# Long-time diffusion and conductivity in a pore space

I take a connected pore space with smooth walls, periodic with a rectangular cell and filled with liquid. Its porosity is $0<\phi<1$. In the liquid, the diffusion coefficient $D_0$ of the observed molecules and the ohmic conductivity $\sigma_0$ are uniform. The walls are inert: they reflect molecules, and they neither bind them, relax their spins nor conduct. The solid is an insulator and gives no signal.

The propagator $P(\mathbf r,t|\mathbf r_0)$ then obeys $\partial_tP=D_0\nabla^2P$, with $\mathbf n\cdot\nabla P=0$ on walls of normal $\mathbf n$, and is symmetric in $\mathbf r$ and $\mathbf r_0$. Molecules start uniformly distributed over the pores. I write $\langle\cdot\rangle$ for an average over molecules, $\langle\cdot\rangle_p$ for an average over the pore volume of a cell, and an overbar for an average over the whole cell.

## Problem 1. What does the echo measure?

Two gradient pulses along $x$, of effective amplitudes $G$ and $-G$ and duration $\delta$, are a time $t$ apart in an otherwise uniform field. Find the mean-square displacement from the echo in the limit $\delta\to0$ at fixed $q=\gamma G\delta$, where $\gamma$ is the gyromagnetic ratio.

**Solution.** With precession written as $e^{-i\gamma Bt}$, a spin displaced by $X=x(t)-x(0)$ keeps the phase $qX$. The echo, normalised to its value without gradients, is $E=\langle e^{iqX}\rangle$. Because the propagator is symmetric, $X$ and $-X$ are equally probable, and

$$\ln E=-\tfrac12q^2\langle X^2\rangle+O(q^4).$$

I therefore define

$$D(t)=\frac{\langle X^2\rangle}{2t}=-\frac1t\,\frac{\partial\ln E}{\partial(q^2)}\bigg|_{q=0}.\tag{1}$$

## Problem 2. The long-time limit

Find $D_\infty=\lim_{t\to\infty}D(t)$ and bound the difference $D(t)-D_\infty$.

**Solution.** I look for a coordinate $u=x+\chi(\mathbf r)$, with $\chi$ periodic, that satisfies

$$\nabla^2u=0\ \text{in the pores},\qquad \mathbf n\cdot\nabla u=0\ \text{on the walls}.\tag{2}$$

This Neumann problem for $\chi$ is solvable because $n_x$ integrates to zero over the walls of a cell. Connectedness fixes $\chi$ up to a constant. Let $M$ be a bound on $|\chi|$.

For a function $f$ with zero normal derivative on the walls, Green's theorem gives $d\langle f\rangle/dt=D_0\langle\nabla^2f\rangle$. I first take $f=\Delta u=u(\mathbf r)-u(\mathbf r_0)$ and find that the mean of $\Delta u$ stays zero for each starting point. Next I take $f=(\Delta u)^2$, whose Laplacian is $2|\nabla u|^2$. The distribution of molecules, folded into one cell, stays uniform, so

$$\langle(\Delta u)^2\rangle=2D_0t\,\langle|\nabla u|^2\rangle_p .$$

The true displacement is $X=\Delta u-\Delta\chi$. To square it I need the cross term. The average $\langle\Delta u\,\chi(\mathbf r_0)\rangle$ vanishes because $\Delta u$ has zero mean for each start. Exchanging start and end leaves the propagator unchanged and reverses $\Delta u$, so $\langle\Delta u\,\chi(\mathbf r)\rangle$ vanishes too. Hence

$$D(t)=D_0\langle|\nabla u|^2\rangle_p+\frac{\langle(\Delta\chi)^2\rangle}{2t}.$$

Since $|\Delta\chi|\le2M$,

$$D_\infty=D_0\langle|\nabla u|^2\rangle_p,\qquad 0\le D(t)-D_\infty\le\frac{2M^2}{t}.\tag{3}$$

## Problem 3. The link to conductivity

A mean electric field $\mathcal E$ acts along $x$. Define the conductivity of the medium by $\sigma=\overline{j_x}/\mathcal E$, with $\mathbf j$ the current density, and the formation factor by $F=\sigma_0/\sigma$. Express $D_\infty$ through $F$.

**Solution.** The steady potential is harmonic in the liquid and drives no current into the walls. These are the conditions (2), so the potential is $-\mathcal Eu$. The current density is $\sigma_0\mathcal E\nabla u$ in the pores and zero in the solid, which gives

$$\sigma=\sigma_0\,\phi\,\langle\partial_xu\rangle_p .$$

For any periodic $\psi$, Green's theorem and (2) give

$$\langle\nabla\psi\cdot\nabla u\rangle_p=0,\tag{4}$$

because the wall term vanishes and opposite cell faces cancel. With $\psi=\chi$ and $\nabla\chi=\nabla u-\mathbf e_x$, this says $\langle|\nabla u|^2\rangle_p=\langle\partial_xu\rangle_p$. Comparing with (3), I obtain

$$\boxed{\frac{D_\infty}{D_0}=\frac{1}{F\phi}}\tag{5}$$

with $D_\infty$ and $F$ taken along the same direction. I define the tortuosity as $\tau=D_0/D_\infty=F\phi$.

The factor $\phi$ appears because the current is averaged over liquid and solid together, whereas the echo is normalised to the spins in the liquid. Neither $D_0$ nor $\sigma_0$ enters (2), so every species that meets the premises has the same $\tau$.

## Problem 4. The isotropic bound

Find an upper bound on $D_\infty$ at given porosity for a medium in which $D_\infty$ is independent of direction.

**Solution.** By (4), any periodic $\psi$ satisfies

$$\langle|\mathbf e_x+\nabla\psi|^2\rangle_p=\langle|\nabla u|^2\rangle_p+\langle|\nabla(\psi-\chi)|^2\rangle_p\ge\frac{D_\infty}{D_0}.$$

Each trial function thus gives a bound. To build one, let $h$ be 1 in the solid and 0 in the pores, with Fourier coefficients $h_{\mathbf k}$ on the reciprocal lattice. I define

$$\mathbf g=\sum_{\mathbf k\ne0}\frac{\mathbf k\,k_x}{k^2}h_{\mathbf k}e^{i\mathbf k\cdot\mathbf r},\qquad N_x=\frac{1}{\phi(1-\phi)}\sum_{\mathbf k\ne0}\frac{k_x^2}{k^2}|h_{\mathbf k}|^2,$$

and $N_y$, $N_z$ likewise. The variance of $h$ is $\phi(1-\phi)$, so by Parseval's theorem these three non-negative numbers sum to 1. The field $\mathbf g$ is the gradient of a periodic function and has zero mean. Parseval's theorem also gives

$$\overline{|\mathbf g|^2}=\overline{h\,g_x}=\phi(1-\phi)N_x\equiv A .$$

I set $\nabla\psi=\lambda\mathbf g$ and write the pore integral as the cell integral minus the solid integral. The cell contributes $1+\lambda^2A$. By the Cauchy–Schwarz inequality, the solid contributes at least $(1-\phi+\lambda A)^2/(1-\phi)$. Therefore

$$\phi\frac{D_\infty}{D_0}\le\phi-2\lambda A+\lambda^2A(1-\phi N_x).$$

The right side is smallest at $\lambda=1/(1-\phi N_x)$, where

$$\frac{D_\infty}{D_0}\le B(N_x),\qquad B(N)=\frac{1-N}{1-\phi N}.$$

Since $B''=-2\phi(1-\phi)/(1-\phi N)^3<0$, Jensen's inequality bounds the mean of $B(N_x)$, $B(N_y)$ and $B(N_z)$ by $B(1/3)$. The mean of $D_\infty/D_0$ over the three axes is thus at most $2/(3-\phi)$. In an isotropic medium the three values coincide, and with (5)

$$\boxed{\frac{D_\infty}{D_0}\le\frac{2}{3-\phi}},\qquad F\ge\frac{3-\phi}{2\phi}.\tag{6}$$

A single direction of an anisotropic medium can exceed this bound: solid rods parallel to $x$ admit $\chi=0$, and hence $D_\infty=D_0$ along the rods.

## Problem 5. Periodic permeable barriers

Replace the solid by planes of zero thickness, normal to $x$ and a distance $a$ apart. The flux through a plane is $J=\kappa(p_--p_+)$, where $p_\mp$ are the probability densities on its left and right and $\kappa$ is the permeability. Find $D_\infty$.

**Solution.** I again choose $u$ as a steady solution with mean slope 1. It has a slope $s$ between the barriers and a jump $w$ at each one. Continuity of flux requires $D_0s=\kappa w$, and the mean slope requires $sa+w=a$. Thus

$$s=\frac{1}{1+D_0/(\kappa a)}.$$

When I integrate by parts, each barrier adds to $d\langle f\rangle/dt$ the term

$$J(f_+-f_-)+D_0(p_+f'_+-p_-f'_-).$$

For $f=\Delta u$ this is zero, so the mean of $\Delta u$ again vanishes. For $f=(\Delta u)^2$ it equals $\kappa w^2(p_-+p_+)$. The folded density is $1/a$, so the barriers together add $2\kappa w^2/a$ to the contribution $2D_0s^2$ of the liquid.

The propagator is still symmetric, and $\chi=u-x$ is a sawtooth bounded by $M=(1-s)a/2$. The argument of Problem 2, including its bound on $D(t)-D_\infty$, therefore carries over and gives

$$D_\infty=D_0s^2+\frac{\kappa w^2}{a}=D_0s^2\left(1+\frac{D_0}{\kappa a}\right)=D_0s,$$

that is,

$$\boxed{\frac1{D_\infty}=\frac1{D_0}+\frac1{\kappa a}}\tag{7}$$

## Problem 6. A carbonate electrolyte in a polypropylene separator

I model the separator as a sheet of the periodic medium with inert walls, with $x$ along its normal. All the following parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Thickness $L$ | 25 µm |
| Porosity $\phi$ | 0.40 |
| Bound $M$ on $\lvert\chi\rvert$ | 0.1 µm |
| Diffusion coefficient $D_0$ of the carbonate solvent | 2.5 × 10⁻¹⁰ m²/s |
| Electrolyte conductivity $\sigma_0$ | 1.0 S/m |

As a made-up reading, a soaked sheet of area $S=$ 2.0 cm² has an ionic resistance $R=$ 1.0 Ω, electrodes excluded.

(a) Predict $D_\infty$ across the sheet, and decide whether the reading excludes an isotropic pore space.

(b) Predict the initial slope of the echo decay at $t=$ 20 ms, treating the interior of the sheet as unbounded.

(c) Many sheets are stacked. Each contact is a barrier of zero thickness with an assumed permeability $\kappa=$ 5 µm/s, referred to the pore area, and consists of liquid-filled openings with inert walls. Find the long-time diffusion coefficient and the formation factor of the stack.

**Solution.** (a) Treating the sheet as a homogeneous conductor, I have $\sigma=L/(RS)=$ 0.125 S/m and $F=$ 8. Equation (5) gives $\tau=$ 3.20 and $D_\infty/D_0=$ 0.3125, so $D_\infty=$ 7.81 × 10⁻¹¹ m²/s.

The bound (6) is $2/(3-\phi)=$ 0.769. The predicted ratio lies below it, so the reading does not exclude isotropy. A resistance below $(3-\phi)L/(2\phi\sigma_0S)=$ 0.4062 Ω would exclude it within the premises.

(b) By (3), $D(t)$ exceeds $D_\infty$ by at most 1.3 %. The root-mean-square displacement is at most $\sqrt{2D_\infty t+4M^2}=$ 1.78 µm, less than a tenth of $L$. By (1), the slope $-\partial\ln E/\partial(q^2)$ at $q=0$ lies between $D_\infty t=$ 1.56 µm² and $D_\infty t+2M^2=$ 1.58 µm².

(c) I treat each sheet as a homogeneous medium whose flux per pore area is governed by the $D_\infty$ of part (a). That coefficient takes the place of $D_0$ in (7), and $a=L$:

$$\frac1{D_{\rm st}}=\frac1{D_\infty}+\frac1{\kappa L}.$$

This gives $D_{\rm st}=$ 4.81 × 10⁻¹¹ m²/s. The sawtooth now has the amplitude $M_{\rm st}=(1-D_{\rm st}/D_\infty)L/2=$ 4.81 µm. The bound in (3) guarantees an excess over $D_{\rm st}$ of at most one tenth once $t\ge20M_{\rm st}^2/D_{\rm st}=$ 9.6 s.

In the openings of a contact, steady diffusion and conduction obey the same equation, with $\sigma_0$ in place of $D_0$. A diffusive conductance $\phi\kappa$ per total area therefore corresponds to an area resistance $r_c=D_0/(\sigma_0\phi\kappa)=$ 1.25 Ω cm². Adding one contact in series with each sheet gives $F_{\rm st}=F+\sigma_0r_c/L=$ 13. Then

$$\frac{F_{\rm st}\phi}{D_0}=\frac{F\phi}{D_0}+\frac1{\kappa L}=\frac1{D_{\rm st}},$$

so the stack obeys (5) with its own formation factor. Resistance and long-time echo give the same tortuosity: 3.20 for the interior of one model sheet and 5.20 for the stack.

The series law of part (c) is plotted as $D_{\rm st}/D_0=1/(F_{\rm st}\phi)$ against the contact permeability, with $L=$ 25 µm and $D_\infty/D_0=$ 0.3125 held fixed. At small $\kappa$ the contacts control transport and $D_{\rm st}$ approaches $\kappa L$, while at large $\kappa$ it levels off at the $D_\infty$ of one sheet. The two limits cross at $\kappa=D_\infty/L=$ 3.1 µm/s, close to the assumed 5 µm/s, so both sheets and contacts matter in the model stack.

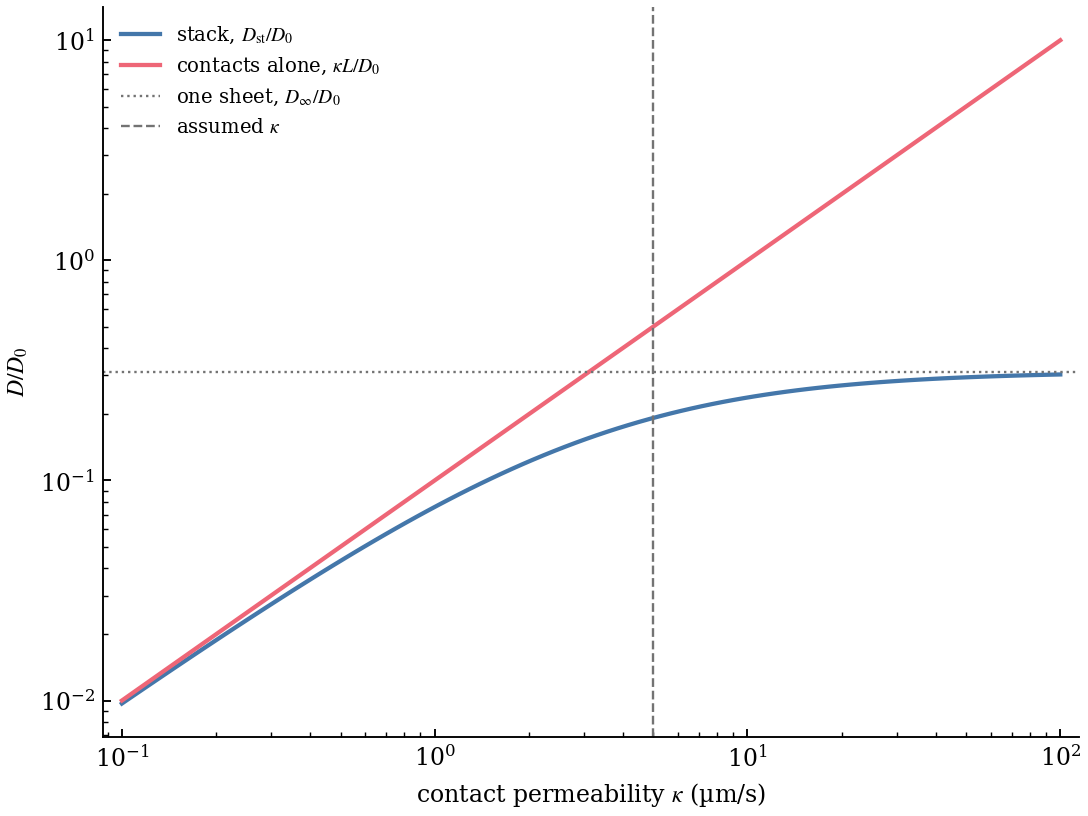

